# Mott density from Thomas–Fermi screening with valley degeneracy

## 1. Premises and conventions

SI units are used. The electron charge is $-e$ with $e>0$; the upright $\mathrm e$ is the base of the natural logarithm. Energies are measured from the bottom of the lowest valleys, far from the donor under study.

**P1 (host).** The semiconductor is a continuum of static relative permittivity $\varepsilon$. Its conduction band has $g_v$ valleys of equal energy. Each valley is isotropic and parabolic, $E=\hbar^2k^2/2m$, with $\mathbf k$ measured from the valley minimum and the same mass $m$ in each. Spin adds a twofold degeneracy, which is not included in $g_v$. The donor potential does not couple different valleys.

**P2 (metal).** The donors are point charges $+e$ of density $n$, without compensation. In the metallic state each has given up one electron, and the electrons form an ideal Fermi gas at zero temperature. One donor is singled out at the origin. The others are spread into a uniform background that cancels the mean electron charge.

**P3 (screening).** The gas responds to the electrostatic potential $\phi(\mathbf r)$ statically and locally: at each point it is a uniform Fermi gas, and all points share one electrochemical potential (Thomas–Fermi model). The response is taken to first order in $\phi$ at all distances from the donor. Exchange and correlation are omitted.

**P4 (Mott criterion).** The metal is unstable when the one-electron Schrödinger equation with the screened donor potential has a bound state, and stable when it has none. The density that separates the two cases is the Mott density $n_c$.

The results hold for the model defined by P1–P4. Their natural length and energy are the effective Bohr radius and the effective Rydberg energy,

$$a=\frac{4\pi\varepsilon\varepsilon_0\hbar^2}{me^2},\qquad E_*=\frac{\hbar^2}{2ma^2}=\frac{e^2}{8\pi\varepsilon\varepsilon_0a}. \tag{1}$$

By the solution of the hydrogen problem, an unscreened donor has a ground state proportional to $\mathrm e^{-r/a}$ at energy $-E_*$. Neither scale contains $g_v$.

## 2. Fermi gas with $g_v$ valleys

For each spin and each valley there are $d^3k/(2\pi)^3$ states per unit volume in the element $d^3k$. At zero temperature every valley is filled up to the same Fermi energy $E_F$, so the occupied states form $g_v$ equal spheres of radius $k_F$:

$$n=2g_v\,\frac{1}{(2\pi)^3}\,\frac{4\pi}{3}k_F^3=\frac{g_vk_F^3}{3\pi^2}. \tag{2}$$

Solving for the radius,

$$k_F=\left(\frac{3\pi^2n}{g_v}\right)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m}. \tag{3}$$

Thus $n\propto E_F^{3/2}$. The density of states at the Fermi energy, per unit volume and summed over spins and valleys, is

$$D=\frac{dn}{dE_F}=\frac{3n}{2E_F}=\frac{g_vmk_F}{\pi^2\hbar^2}. \tag{4}$$

The valley number enters (4) twice. There are $g_v$ Fermi spheres, and at fixed $n$ the radius of each scales as $g_v^{-1/3}$. The net dependence at fixed density is $D\propto g_v^{2/3}$.

## 3. The screened donor

### Induced density

An electron at $\mathbf r$ has potential energy $-e\phi(\mathbf r)$, with $\phi\to0$ far from the donor. By P3 the local Fermi wave number adjusts so that the total energy at the local Fermi surface is the same everywhere:

$$\frac{\hbar^2k_F(\mathbf r)^2}{2m}-e\phi(\mathbf r)=E_F .$$

Inserting $k_F(\mathbf r)$ into (2) gives the local density

$$n(\mathbf r)=n\left(1+\frac{e\phi(\mathbf r)}{E_F}\right)^{3/2}.$$

To first order in $\phi$, and with (4), the excess density is

$$\delta n(\mathbf r)=\frac{3n}{2E_F}\,e\phi(\mathbf r)=D\,e\phi(\mathbf r). \tag{5}$$

A positive potential attracts electrons.

### Poisson equation

The background cancels the mean electron charge (P2). What remains is the point charge and the induced charge $-e\,\delta n$:

$$\varepsilon\varepsilon_0\nabla^2\phi=-e\,\delta^3(\mathbf r)+e\,\delta n(\mathbf r).$$

With (5) this becomes

$$(\nabla^2-q^2)\,\phi=-\frac{e}{\varepsilon\varepsilon_0}\,\delta^3(\mathbf r),\qquad q^2=\frac{e^2D}{\varepsilon\varepsilon_0}, \tag{6}$$

which defines the Thomas–Fermi wave number $q$.

The source is spherically symmetric. For $r>0$, (6) reads $(r\phi)''=q^2\,r\phi$, with solutions $r\phi\propto\mathrm e^{\pm qr}$. The condition $\phi\to0$ removes the growing one. Gauss's law on a small sphere around the donor requires $r\phi\to e/4\pi\varepsilon\varepsilon_0$ as $r\to0$. Hence

$$\phi(r)=\frac{e}{4\pi\varepsilon\varepsilon_0}\,\frac{\mathrm e^{-qr}}{r}. \tag{7}$$

By (5)–(7) the screening cloud has density $\delta n=(q^2/4\pi r)\,\mathrm e^{-qr}$, and it contains

$$\int\delta n\,d^3r=q^2\int_0^\infty r\,\mathrm e^{-qr}\,dr=1$$

electron. Donor and cloud together are neutral.

### Screening in units of the Bohr radius

From (1), $e^2/\varepsilon\varepsilon_0=4\pi\hbar^2/ma$. Insert this and (4) into the definition of $q$:

$$q^2=\frac{4\pi\hbar^2}{ma}\cdot\frac{g_vmk_F}{\pi^2\hbar^2}=\frac{4g_vk_F}{\pi a}. \tag{8}$$

Multiply by $a^2$ and eliminate $k_F$ with (3):

$$(qa)^2=\frac{4g_v}{\pi}\left(\frac{3\pi^2na^3}{g_v}\right)^{1/3}=4\,g_v^{2/3}\left(\frac{3na^3}{\pi}\right)^{1/3}. \tag{9}$$

So $qa\propto g_v^{1/3}n^{1/6}$. Adding electrons shortens the screening length $1/q$, and so does spreading the same electrons over more valleys.

## 4. Loss of the bound state

### Reduction to one number

The valleys are uncoupled (P1), so an electron in any one of them has the Hamiltonian

$$H=-\frac{\hbar^2}{2m}\nabla^2-\frac{e^2}{4\pi\varepsilon\varepsilon_0}\,\frac{\mathrm e^{-qr}}{r}.$$

The potential vanishes at infinity, and the continuum starts at zero energy. By the variational principle, the existence of a bound state is equivalent to the existence of a normalisable wave function with $\langle H\rangle<0$.

For a given radial function, nonzero angular momentum adds a positive centrifugal energy. If any wave function has $\langle H\rangle<0$, then so does an $s$ wave. It suffices to take $\psi=u/r$ with $u$ real and $u(0)=0$.

Put $x=qr$. By (1), the kinetic term carries the factor $\hbar^2q^2/2m=E_*(qa)^2$ and the potential term the factor $e^2q/4\pi\varepsilon\varepsilon_0=2E_*\,qa$. After one integration by parts in the kinetic term,

$$\langle H\rangle\int_0^\infty u^2\,dx=E_*(qa)^2\left(T[u]-\frac{2}{qa}\,V[u]\right), \tag{10}$$

where

$$T[u]=\int_0^\infty\left(\frac{du}{dx}\right)^2dx,\qquad V[u]=\int_0^\infty\frac{\mathrm e^{-x}}{x}\,u^2\,dx .$$

The right side of (10) is negative when $qa<2(V/T)$. Define

$$\kappa=2\sup_u\frac{V[u]}{T[u]}. \tag{11}$$

For $qa<\kappa$ some $u$ has negative energy, and the donor binds. For $qa\ge\kappa$ no $u$ has, and it does not bind. The functionals $T$ and $V$ contain no parameter, so $\kappa$ is a pure number, independent of $m$, $\varepsilon$, $n$ and $g_v$. Every trial function gives a lower bound on it.

### Hydrogenic trial function

Take $u=x\,\mathrm e^{-bx}$ with $b>0$, a $1s$ orbital of adjustable radius. Then

$$T=\int_0^\infty\mathrm e^{-2bx}\,(1-bx)^2\,dx=\frac1{4b},\qquad V=\int_0^\infty x\,\mathrm e^{-(1+2b)x}\,dx=\frac1{(1+2b)^2},$$

and

$$2\,\frac{V}{T}=\frac{8b}{(1+2b)^2}=1-\left(\frac{1-2b}{1+2b}\right)^2 .$$

The maximum is 1, reached at $b=1/2$. Restricting the donor state to hydrogenic form therefore gives the critical value $\kappa=1$. For the unrestricted problem it gives $\kappa\ge1$.

### A higher lower bound

Let the inner rise and the outer decay of $u$ vary separately:

$$u=\mathrm e^{-\eta x}\left(1-\mathrm e^{-bx}\right),\qquad b,\eta>0 .$$

The kinetic integral is a sum of three exponential integrals,

$$T=\frac\eta2+\frac{b+\eta}{2}-\frac{2\eta(b+\eta)}{b+2\eta}=\frac{b^2}{2(b+2\eta)} .$$

For $V$ use Frullani's integral,

$$\int_0^\infty\frac{\mathrm e^{-\alpha x}-\mathrm e^{-\beta x}}{x}\,dx=\ln\frac\beta\alpha,\qquad\alpha,\beta>0. \tag{12}$$

With $A=1+2\eta$,

$$\mathrm e^{-x}u^2=\left[\mathrm e^{-Ax}-\mathrm e^{-(A+b)x}\right]-\left[\mathrm e^{-(A+b)x}-\mathrm e^{-(A+2b)x}\right],$$

so that

$$V=\ln\frac{(A+b)^2}{A(A+2b)} .$$

The inequality $\kappa\ge2(V/T)$ holds for every $\eta>0$, hence also in the limit $\eta\to0$:

$$\kappa\ge\frac4b\,\ln\frac{(1+b)^2}{1+2b}.$$

The choice $b=3/2$ gives

$$\kappa\ge\kappa_-=\frac{4^2}{3}\,\ln\frac{5}{4}. \tag{13}$$

### An upper bound

Write $u(x)=\int_0^xw(s)\,ds$ with $w=du/dx$, so that $T=\int_0^\infty w^2\,ds$. Insert this form for both factors of $u$ in $V$ and do the $x$ integral first. It runs over $x>\max(s,t)$:

$$V=\int_0^\infty\!\!\int_0^\infty w(s)\,w(t)\,G\big(\max(s,t)\big)\,ds\,dt,\qquad G(s)=\int_s^\infty\frac{\mathrm e^{-x}}{x}\,dx .$$

The Cauchy–Schwarz inequality in the $(s,t)$ quadrant gives $V\le T\sqrt J$, with

$$J=\int_0^\infty\!\!\int_0^\infty G\big(\max(s,t)\big)^2\,ds\,dt=2\int_0^\infty s\,G(s)^2\,ds .$$

Integrate by parts, using $G'=-\mathrm e^{-s}/s$. The boundary term $s^2G^2$ vanishes at both ends, since $G$ grows logarithmically at zero and decays exponentially at infinity. Then insert the definition of $G$ and exchange the order of integration:

$$J=2\int_0^\infty s\,\mathrm e^{-s}G(s)\,ds=2\int_0^\infty\frac{\mathrm e^{-x}}{x}\left[1-(1+x)\,\mathrm e^{-x}\right]dx .$$

The last integral is a Frullani integral (12), equal to $\ln2$, minus $\int_0^\infty\mathrm e^{-2x}dx=1/2$. So $J=2\ln2-1$. Since $V/T\le\sqrt J$ for every $u$,

$$\kappa\le\kappa_+=2\sqrt{2\ln2-1}. \tag{14}$$

The critical value is therefore finite: strong enough screening removes every bound state. It lies between $\kappa_-$ = 1.190 and $\kappa_+$ = 1.243.

## 5. The Mott density

By (9), $qa$ decreases monotonically as the density is lowered. By P4 and (11), the metal becomes unstable when $qa$ falls to $\kappa$. Setting $qa=\kappa$ in (9),

$$\left(\frac{3n_ca^3}{\pi}\right)^{1/3}=\frac{\kappa^2}{4\,g_v^{2/3}} .$$

Cubing gives the result:

$$\boxed{\,n_ca^3=\frac\pi3\left(\frac{\kappa^2}{4}\right)^3\frac{1}{g_v^2}\,} \tag{15}$$

Equivalently,

$$n_c^{1/3}a=\left(\frac\pi3\right)^{1/3}\frac{\kappa^2}{4\,g_v^{2/3}}. \tag{16}$$

The metal is stable for $n>n_c$ and unstable for $n<n_c$. For one valley and the hydrogenic value $\kappa=1$, (16) gives $n_c^{1/3}a$ = 0.25 to two figures. The table lists $n_c^{1/3}a$ for the hydrogenic value and for the two bounds.

| $g_v$ | $\kappa=1$ | $\kappa=\kappa_-$ | $\kappa=\kappa_+$ |
|---|---|---|---|
| 1 | 0.254 | 0.360 | 0.392 |
| 2 | 0.160 | 0.227 | 0.247 |
| 6 | 0.077 | 0.109 | 0.119 |

**Dependence on the host.** With (1), $n_c\propto m^3/(\varepsilon^3g_v^2)$. The factor $g_v^{-2}$ arises because $q$ depends on density and valley number through the product $g_v^2n$, while $a$ and $\kappa$ depend on neither. The ratio of Mott densities for two valley numbers, at equal $m$ and $\varepsilon$, is independent of $\kappa$.

**Dependence on the critical value.** Since $q\propto n^{1/6}$, the density goes as $\kappa^6$. The bounds (13) and (14) place $n_c$ between 2.84 and 3.69 times its value for $\kappa=1$.

**Fermi energy at threshold.** Setting $qa=\kappa$ in (8), and using $E_F=E_*(k_Fa)^2$,

$$k_Fa=\frac{\pi\kappa^2}{4g_v},\qquad E_F=E_*\left(\frac{\pi\kappa^2}{4g_v}\right)^2. \tag{17}$$

**Expansion parameter at threshold.** One screening length from the donor, (7) gives $e\phi=2E_*\kappa/\mathrm e$. Dividing by (17),

$$\frac{e\phi(1/q)}{E_F}=\frac{2}{\mathrm e\,\kappa^3}\left(\frac{4g_v}{\pi}\right)^2.$$

For $g_v\ge2$ and $\kappa\le\kappa_+$ this is at least 2.48. The first-order response in P3 is thus a defining premise of the model at $n_c$; it does not follow from smallness of $e\phi/E_F$.

## 6. Valleys split by strain

Modify P1 in one respect. There are six valleys of the same mass $m$; strain leaves two of them lowest and puts the other four at an energy $\Delta\ge0$ above them.

Both groups share one Fermi level. Let $X$ and $Y$ be the values of $k_Fa$ in a lower and an upper valley. Then $X^2=E_F/E_*$. For $E_F>\Delta$, $Y^2=(E_F-\Delta)/E_*$; otherwise $Y=0$. The densities (2) of the groups add. Both groups feel the same potential, so their contributions to (8) add as well:

$$na^3=\frac{2X^3+4Y^3}{3\pi^2},\qquad(qa)^2=\frac4\pi\,(2X+4Y). \tag{18}$$

Both $n$ and $q$ increase with $E_F$, so there is again a single threshold. Section 4 applies to each valley with energy measured from its own minimum, which leaves $\kappa$ unchanged. The threshold condition is

$$2X+4Y=C,\qquad C=\frac{\pi\kappa^2}{4}. \tag{19}$$

**Upper valleys empty.** With $Y=0$, (19) gives $X=C/2$, and (18) reduces to (15) with $g_v=2$. This solution is consistent when $E_F\le\Delta$, that is, when

$$\Delta\ge\Delta_0=E_*\,\frac{C^2}{4}=E_*\left(\frac{\pi\kappa^2}{8}\right)^2. \tag{20}$$

In this range $n_c$ does not depend on $\Delta$.

**Both groups occupied.** For $\Delta<\Delta_0$ put $\lambda=\Delta/E_*$, so that $X^2-Y^2=\lambda$. Substituting $X=C/2-2Y$ gives

$$3Y^2-2CY+\frac{C^2}{4}-\lambda=0 .$$

The larger root makes $X$ negative and is discarded. The smaller one gives

$$Y=\frac{C-S}{3},\qquad X=\frac{4S-C}{6},\qquad S=\sqrt{\frac{C^2}{4}+3\lambda}. \tag{21}$$

At $\lambda=0$, $X=Y=C/6$, and (18) reduces to (15) with $g_v=6$. At $\Delta=\Delta_0$, $S=C$ and $Y=0$, which joins the previous case.

Along the threshold, (19) requires $dY=-dX/2$. Therefore $d\lambda=(2X+Y)\,dX=S\,dX$ and $d(2X^3+4Y^3)=6\lambda\,dX$. With (18),

$$\frac{d(n_ca^3)}{d\lambda}=\frac{2\lambda}{\pi^2S}\ge0 .$$

The Mott density rises monotonically with the splitting, from the six-valley value at $\Delta=0$ to the two-valley value at $\Delta_0$. The total rise is a factor $(6/2)^2=9$.

## 7. Numerical illustration: a model of tensile-strained Si:P

Model biaxially tensile-strained Si:P as follows.

- Each phosphorus donor is a point charge, as in P2.
- The valley scheme of Section 6 is assumed, with an assumed strain splitting $\Delta$ = 100 meV.
- Each valley is assigned one averaged isotropic mass, used both in $a$ and in $D$, with the assumed value $m/m_e$ = 0.3, where $m_e$ is the free-electron mass.
- The permittivity is the static value for silicon, $\varepsilon$ = 11.7 (compiled value, Ioffe Institute, at 300 K). It is assumed to hold at zero temperature and under strain.

The numbers below rest on these assumptions and belong to the model.

Equation (1) gives $a$ = 2.06 nm and $E_*$ = 29.8 meV. Equations (15) and (20), with $g_v=2$, give the following values at threshold.

| Quantity | $\kappa=1$ | $\kappa=\kappa_-$ | $\kappa=\kappa_+$ |
|---|---|---|---|
| Screening length $a/\kappa$ (nm) | 2.06 | 1.73 | 1.66 |
| Mott density $n_c$ (cm⁻³) | 4.65 × 10¹⁷ | 1.32 × 10¹⁸ | 1.72 × 10¹⁸ |
| Donor spacing $n_c^{-1/3}$ (nm) | 12.9 | 9.11 | 8.35 |
| Fermi energy $E_F=\Delta_0$ (meV) | 4.60 | 9.22 | 11.0 |

In each column $\Delta_0$ is smaller than $\Delta$. Condition (20) is met: the four upper valleys are empty at threshold, and $g_v=2$ is consistent.

The hydrogenic value $\kappa=1$ gives $n_c$ = 4.65 × 10¹⁷ cm⁻³. With the donor wave function unrestricted, the Mott density of the strained model lies between 1.32 × 10¹⁸ and 1.72 × 10¹⁸ cm⁻³. At $\Delta=0$ the same model has six occupied valleys, and the range is lower by the factor 9: from 1.47 × 10¹⁷ to 1.91 × 10¹⁷ cm⁻³.

Take a donor density between these two ranges, $n$ = 4 × 10¹⁷ cm⁻³. Without strain, (9) with $g_v=6$ gives $qa$ = 1.41. This exceeds $\kappa_+$, so no donor binds and the metal is stable. With strain, (3) gives $E_F$ = 4.16 meV, below $\Delta$, and (9) with $g_v=2$ gives $qa$ = 0.975. This is below $\kappa_-$: at the same doping, the screened donor now binds an electron and the metal is unstable.

The plot below shows $n_c$ from (18)–(21) against the splitting $\Delta$ for the three values of $\kappa$, with $m/m_e$ = 0.3 and $\varepsilon$ = 11.7 held fixed. Each curve rises by the factor 9 from its six-valley value and turns flat at its own $\Delta_0$, where the upper valleys empty: at 4.60 meV for $\kappa=1$, 9.22 meV for $\kappa_-$ and 11.0 meV for $\kappa_+$. The threshold for an unrestricted wave function lies between the two upper curves, and the metal with $n$ = 4 × 10¹⁷ cm⁻³ becomes unstable where this threshold rises above the horizontal line.

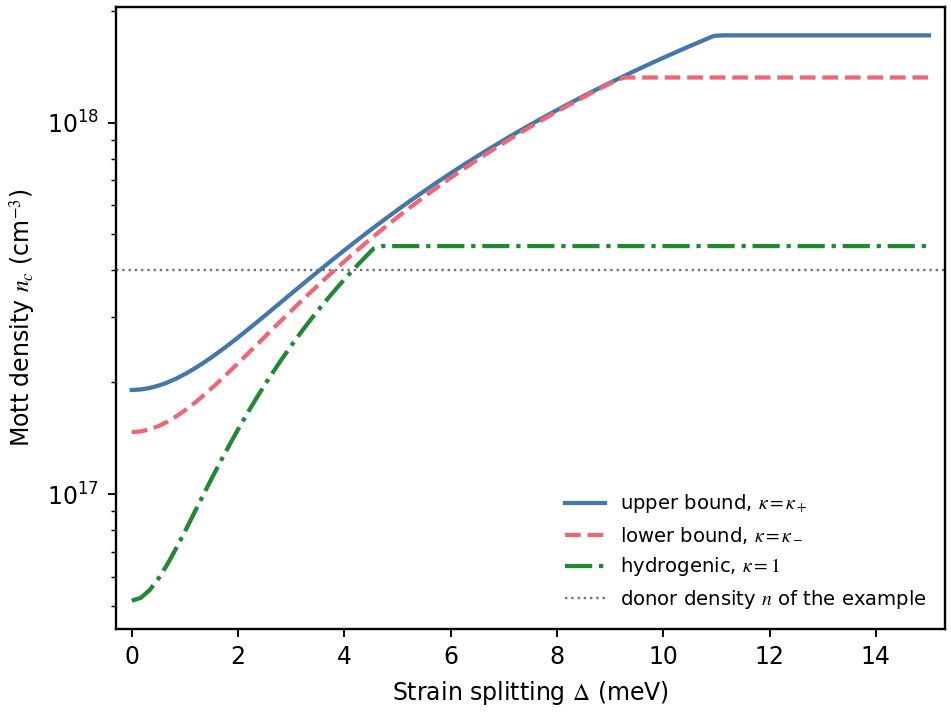

